## When does a Townsend discharge acquire negative differential resistance?

I have a plane-parallel gap of 4 cm filled with hydrogen at 2 Torr, run as a self-sustained Townsend discharge. At vanishing current the gap voltage is the breakdown voltage $V_b$. As the current density $j$ grows, the positive ions begin to distort the field, and the gap voltage moves away from $V_b$.

I was told that the shift is proportional to $j^2$ and that its sign depends on the second derivative of the ionisation coefficient $\alpha(E)$. Where does this come from, what is the prefactor, and at which value of pressure times gap does the slope of $V(j)$ turn negative?

---

### Answer

With primes for $d/dE$ at fixed pressure, and everything evaluated at the breakdown field $E_b=V_b/d$, the shift is

$$
V-V_b=-\frac{\alpha''}{24\,\alpha'}\,g^2d^3,\qquad g=\frac{j}{\varepsilon_0\mu_iE_b}.
$$

For $\alpha=Ap\,e^{-Bp/E}$ the slope at small nonzero current is negative when $E_b/p<B/2$. This means that $pd$ exceeds $e$ (about 2.718) times its value at the Paschen minimum. The derivation follows.

### Premises and conventions

The cathode is at $x=0$ and the anode at $x=d$. The field vector points towards the cathode, and $E(x)>0$ is its magnitude, so the gap voltage is $V=\int_0^dE\,dx$. Current densities are counted as positive magnitudes.

1. The discharge is steady and one-dimensional. Charges are neither lost in the volume nor spread by diffusion.
2. An electron produces $\alpha(E(x))$ new pairs per unit length, set by the local field. The function $\alpha$ is smooth, with $\alpha'(E_b)>0$.
3. Each ion reaching the cathode releases $\gamma$ electrons on average. There is no other source of electrons at the cathode, and $\gamma$ is constant.
4. Ions drift at speed $\mu_iE$ with constant $\mu_i$. The space charge of the electrons is dropped.
5. The ion charge is uniform: its density is $\rho=j/(\mu_iE_b)$ throughout the gap. Step 6 relaxes this premise.
6. The charge is weak: $gd\ll E_b$, and the voltage is kept to order $j^2$.

### Step 1: the condition for a self-sustained current

Let $j_e$ and $j_i$ be the electron and ion current densities. In the steady state their sum $j$ is independent of $x$. Ionisation gives

$$
\frac{dj_e}{dx}=\alpha(E)\,j_e
\quad\Rightarrow\quad
j_e(d)=j_e(0)\exp\int_0^d\alpha(E)\,dx .
$$

No ions enter from the anode, so $j_i(d)=0$ and $j_e(d)=j$. At the cathode, $j_e(0)=\gamma j_i(0)=\gamma[j-j_e(0)]$, hence $j/j_e(0)=1+1/\gamma$. Combining the two,

$$
\int_0^d\alpha(E(x))\,dx=\Lambda,\qquad \Lambda=\ln\!\left(1+\frac1\gamma\right).
$$

Since $\gamma$ is constant, $\Lambda$ does not change with the current. At vanishing current the field is uniform, and the condition becomes $\alpha(E_b)\,d=\Lambda$.

### Step 2: the distorted field

The component of the field along $+x$ is $-E$, so Gauss's law reads $d(-E)/dx=\rho/\varepsilon_0$. With premise 5,

$$
\frac{dE}{dx}=-\frac{j}{\varepsilon_0\mu_iE_b}=-g .
$$

The field falls linearly from cathode to anode. Write it around its mean $E_m=V/d$:

$$
E(x)=E_m+\epsilon(x),\qquad \epsilon(x)=g\left(\frac d2-x\right).
$$

The deviation has zero integral, as it must if $E_m$ is the mean. The integral of its square is

$$
\int_0^d\epsilon^2dx=g^2\int_{-d/2}^{d/2}t^2\,dt=\frac{g^2d^3}{12}.
$$

### Step 3: the voltage shift

Expand the ionisation coefficient about the mean field:

$$
\alpha(E)=\alpha(E_m)+\alpha'(E_m)\,\epsilon+\tfrac12\alpha''(E_m)\,\epsilon^2+\dots
$$

On integration over the gap the linear term vanishes. The cubic term vanishes too, because $\epsilon$ is odd about the midplane. Up to terms of order $g^4$, the condition of Step 1 is therefore

$$
\alpha(E_m)\,d+\frac{\alpha''(E_m)}{24}\,g^2d^3=\Lambda=\alpha(E_b)\,d .
$$

Now put $E_m=E_b+\delta$. The equation shows that $\delta$ is of order $g^2$, since $\alpha'(E_b)\neq0$. Hence $\alpha(E_m)=\alpha(E_b)+\alpha'(E_b)\,\delta$ up to order $g^4$, and replacing $\alpha''(E_m)$ by $\alpha''(E_b)$ also costs a term of order $g^4$. What remains is

$$
\alpha'\,\delta\,d+\frac{\alpha''}{24}\,g^2d^3=0 .
$$

Because $V-V_b=\delta\,d$,

$$
\boxed{\,V-V_b=-\frac{\alpha''}{24\,\alpha'}\,g^2d^3\,}
$$

Differentiation with respect to $j$ gives the differential resistance for unit area:

$$
\frac{dV}{dj}=-\frac{\alpha''}{12\,\alpha'}\,\frac{d^3\,j}{(\varepsilon_0\mu_iE_b)^2}.
$$

It starts from zero at $j=0$ and takes the sign of $-\alpha''$ as soon as current flows.

The mechanism is visible in a pair of mirror points, where the fields are $E_m+\epsilon$ and $E_m-\epsilon$. Together they ionise more than two points at $E_m$ by $\alpha''\epsilon^2$, to second order. If $\alpha$ is convex, the cathode side gains more than the anode side loses. The discharge then sustains itself at a lower mean field, hence at a lower voltage.

### Step 4: the sign for Townsend's ionisation coefficient

Take $\alpha=Ap\,e^{-Bp/E}$ with constants $A$ and $B$. Then

$$
\alpha'=\alpha\,\frac{Bp}{E^2},\qquad
\alpha''=\alpha\left[\left(\frac{Bp}{E^2}\right)^2-\frac{2Bp}{E^3}\right],
$$

and the ratio needed is

$$
\frac{\alpha''}{\alpha'}=\frac{Bp-2E}{E^2}.
$$

It is positive for $E/p<B/2$, which is the condition for a negative slope. For $E/p>B/2$ the slope is positive. At $E/p=B/2$ the term of order $j^2$ vanishes, and this order does not settle the sign.

With the dimensionless quantities $K=Bp/E_b$ and $\eta=gd/E_b$, the shift takes the compact form

$$
\frac{V-V_b}{V_b}=-\frac{K-2}{24}\,\eta^2 .
$$

### Step 5: the onset on the Paschen curve

The breakdown condition $Apd\,e^{-K}=\Lambda$ gives

$$
K=\ln\frac{Apd}{\Lambda},\qquad
V_b=E_bd=\frac{B\,pd}{\ln(Apd/\Lambda)},
$$

for $Apd>\Lambda$. The derivative of the voltage is

$$
\frac{dV_b}{d(pd)}=B\,\frac{K-1}{K^2}.
$$

It changes from negative to positive at $K=1$, so the Paschen minimum lies at

$$
(pd)_{\min}=\frac{e\Lambda}{A},\qquad \frac{E_b}{p}=B .
$$

The slope of $V(j)$ becomes negative when $K>2$, that is, when

$$
pd>\frac{e^2\Lambda}{A}=e\,(pd)_{\min}.
$$

The onset therefore lies on the right-hand branch of the curve, not at its minimum. For $pd$ between $(pd)_{\min}$ and $e\,(pd)_{\min}$, the breakdown voltage already rises with $pd$, yet the gap voltage still rises with current. At the onset $V_b=B\,pd/2$, which is $e/2$ times the minimum breakdown voltage $B\,(pd)_{\min}$.

### Step 6: what the uniform charge does and does not decide

Suppose the ion charge has some other profile, with a field deviation $\epsilon(x)$ that is of first order in $j$ and has zero integral. The expansion of Step 3 then gives, to order $j^2$,

$$
V-V_b=-\frac{\alpha''}{2\alpha'}\int_0^d\epsilon^2\,dx .
$$

The integral is positive for any nonuniform field. The profile thus changes the size of the shift but not the onset. Two refinements of premise 5 follow from this.

**Local field in the ion density.** Replacing $E_b$ by $E(x)$ in $\rho=j/(\mu_iE)$ alters $\epsilon$ at order $j^2$. This alters $\int\epsilon^2dx$ only beyond order $j^2$, so the coefficient of $j^2$ is unchanged.

**Local ion current.** Step 1 gives $j_e=j\,e^{-\alpha(d-x)}$ at leading order, so ions carry the fraction $1-e^{-\alpha(d-x)}$ of the current. Premise 5 sets this fraction to one. To restore it, let $v=(d-x)/d$ and use $\alpha d=\Lambda$:

$$
\frac{dE}{dv}=gd\left(1-e^{-\Lambda v}\right)
\quad\Rightarrow\quad
\epsilon=gd\,(w-\bar w),\qquad w(v)=v+\frac{e^{-\Lambda v}}{\Lambda},
$$

where $\bar w$ is the mean of $w$ over $0\le v\le1$. The boxed shift is then multiplied by

$$
\Phi=12\int_0^1(w-\bar w)^2\,dv .
$$

This factor depends on $\gamma$ alone, through $\Lambda$.

### Numerical illustration: the gap in the question

The pressure of 2 Torr and the gap of 4 cm give $pd=$ 8 Torr cm. For the gas and cathode I use a model with these assumed parameters:

- $A=$ 5 cm⁻¹ Torr⁻¹ and $B=$ 130 V cm⁻¹ Torr⁻¹
- $\gamma=$ 0.05
- $\mu_i=$ 4000 cm² V⁻¹ s⁻¹ at the stated pressure

The current density is set to 0.002 A/m². The results below belong to this model of a hydrogen gap.

**Position relative to the onset.** The feedback gives $\Lambda=$ 3.04. The Paschen minimum is at 1.66 Torr cm and the onset at 4.50 Torr cm. At the stated pressure, the onset corresponds to a gap of 2.25 cm. The gap in question is longer, so its slope is negative.

**Breakdown.** Here $K=$ 2.58, which gives $E_b=$ 101 V/cm and $V_b=$ 404 V. The reduced field is 50.5 V cm⁻¹ Torr⁻¹, below $B/2=$ 65 V cm⁻¹ Torr⁻¹, as it should be beyond the onset.

**Shift for uniform ion charge.** The field gradient is $g=$ 5.59 V/cm², so $\eta=$ 0.222. The boxed formula yields

$V-V_b=$ −0.476 V, with a slope $dV/dj=$ −476 Ω m².

**Check without the expansion.** Since $Apd/\Lambda=e^K$, the full condition for a linear field with mean $E_b(1+s)$ is

$$
\int_0^1\exp\!\left[K-\frac{K}{1+s+\eta\,(1/2-u)}\right]du=1,\qquad u=\frac xd .
$$

Its numerical root gives $V-V_b=sV_b=$ −0.482 V. If the ion density follows the local field, Gauss's law becomes $E\,dE/dx=-j/(\varepsilon_0\mu_i)$, so $E^2$ falls linearly with $x$. Solving the self-sustainment condition with that field gives −0.489 V.

**Correction for the local ion current.** For this $\Lambda$ the factor of Step 6 is $\Phi=$ 0.539. It reduces the magnitude of the shift, which becomes −0.256 V at order $j^2$. The sign remains negative, and the onset stays at 4.50 Torr cm.

Where does the voltage shift change sign, and does the local ion current move that point? The plot shows the shift at order $j^2$, divided by $V_b\eta^2$, against $pd$ for both charge profiles, with $A=$ 5 cm⁻¹ Torr⁻¹ and $\gamma=$ 0.05 held fixed. Both curves cross zero at the same onset, to the right of the Paschen minimum, and the local ion current only makes the scaled shift smaller in magnitude on either side.

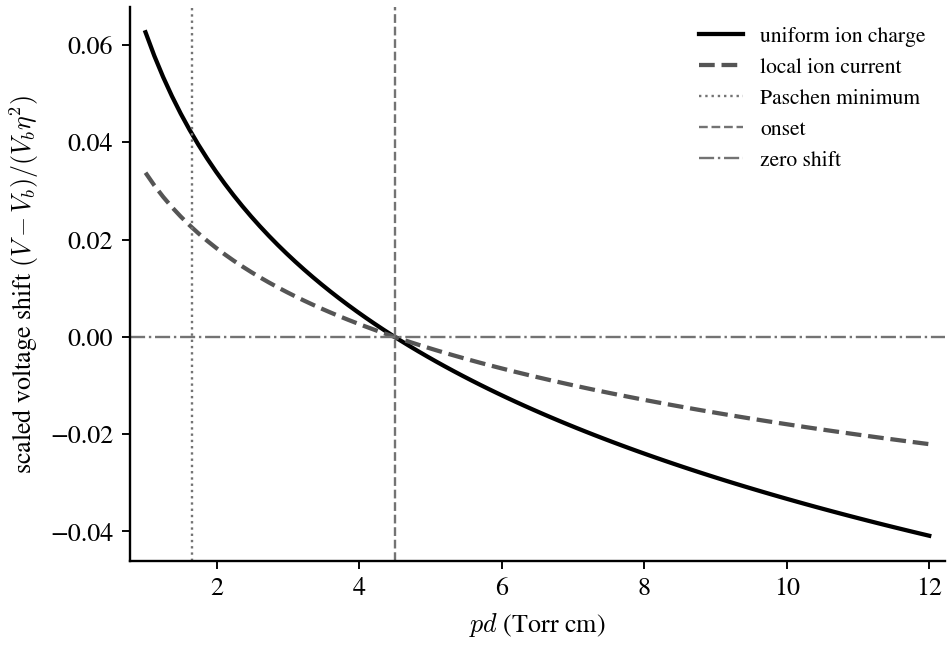

